## Threshold shift of a germanium nanocrystal cell

**Problem.** A memory cell has, from gate to channel, a control oxide of SiO₂, a layer of germanium dots and a tunnel oxide. The control oxide is $t_c$ = 10 nm thick, the dots are $t_{dot}$ = 6 nm high, and each dot holds $v=1$ electron. The dot density $n_d$ = 5 × 10¹¹ cm⁻² and the oxide's relative permittivity 3.9 are assumed. The dot layer is modelled as a uniform slab with germanium's bulk static dielectric constant, 16.2 (compiled value, Ioffe Institute, 300 K). Find the threshold shift relative to the empty cell.

**Solution, as comments on each step**

**On "threshold".** Take $q>0$, so an electron carries $-q$. Let $x$ run from gate to channel and count the displacement $D$ positive in that direction. Threshold means a fixed state of the channel: its surface potential and the displacement $D_s$ entering it are the same with and without stored electrons. All other charges and the work functions are unchanged, and charge and field are averaged over the layer's plane.

**On the field above the electrons.** Write $\sigma=qn_dv$ for the magnitude of the stored charge per area, and $f(x)$ for the fraction of it lying deeper than $x$. Gauss's law, integrated back from the channel, gives

$$D(x)=D_s+\sigma f(x).$$

The gate must supply the extra displacement $\sigma f$, which adds the voltage

$$\Delta V_T=\sigma\int\frac{f(x)}{\varepsilon(x)}\,dx .$$

The shift is positive for stored electrons.

**On the missing tunnel oxide.** No stored charge lies deeper than the dot layer, so $f=0$ in the tunnel oxide. Its thickness therefore drops out.

**On the factor one half.** In the control oxide $f=1$, which contributes $\sigma t_c/\varepsilon_{ox}$. In the dot layer, let $y$ be the depth below its top. If the charge is distributed symmetrically about the mid-plane, then $f(y)+f(t_{dot}-y)=1$, and integration gives

$$\int_0^{t_{dot}} f\,dy=\frac{t_{dot}}{2}.$$

A mid-plane sheet, a uniformly charged slab and uniformly charged spheres all share this half. Hence

$$\Delta V_T=\frac{qn_dv}{\varepsilon_{ox}}\left[t_c+\frac{\varepsilon_{ox}}{\varepsilon_{dot}}\frac{t_{dot}}{2}\right].$$

Here $\varepsilon_{ox}$ and $\varepsilon_{dot}$ are absolute permittivities, each the relative value times $\varepsilon_0$.

The curves for the slab and the spheres cross at the mid-plane, where the curve for the sheet drops from 1 to 0. Each shows the fraction $f$ of the stored charge lying deeper than $y$, plotted against $y/t_{dot}$. Whatever one curve gains over another in the upper half of the layer it loses in the lower half, so the area under each is 1/2.

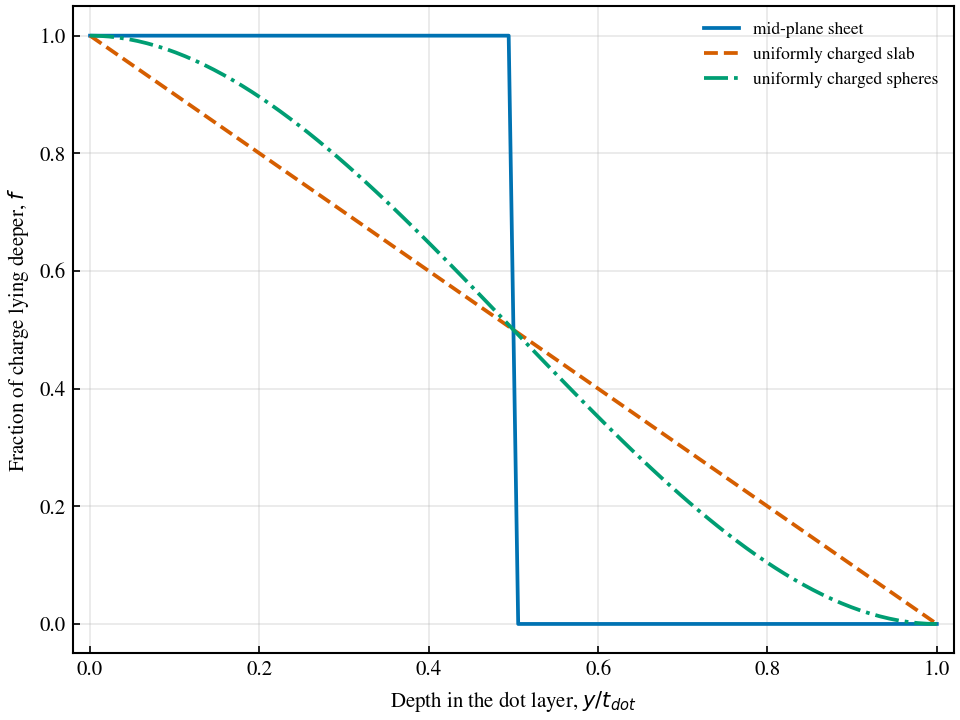

**On the numbers.** The prefactor is a field:

$qn_dv/\varepsilon_{ox}$ = 0.02320 V/nm.

The bracket is an oxide-equivalent length:

10 nm + 0.7222 nm = 10.72 nm.

Their product is the answer for this model cell:

**$\Delta V_T$ = +0.249 V.**

The control oxide contributes 0.232 V and the dot layer 0.0168 V.

**On $\varepsilon_{dot}$.** Round dots with a diameter equal to their height would cover a fraction 0.141 of the mid-plane. Filling the whole layer with germanium's permittivity is thus a premise of the slab model. Giving the slab the oxide's permittivity instead changes the bracket to $t_c+t_{dot}/2$ and the shift to 0.302 V. Since the formula decreases as the slab permittivity rises, every uniform slab permittivity between the two gives a shift between these two values.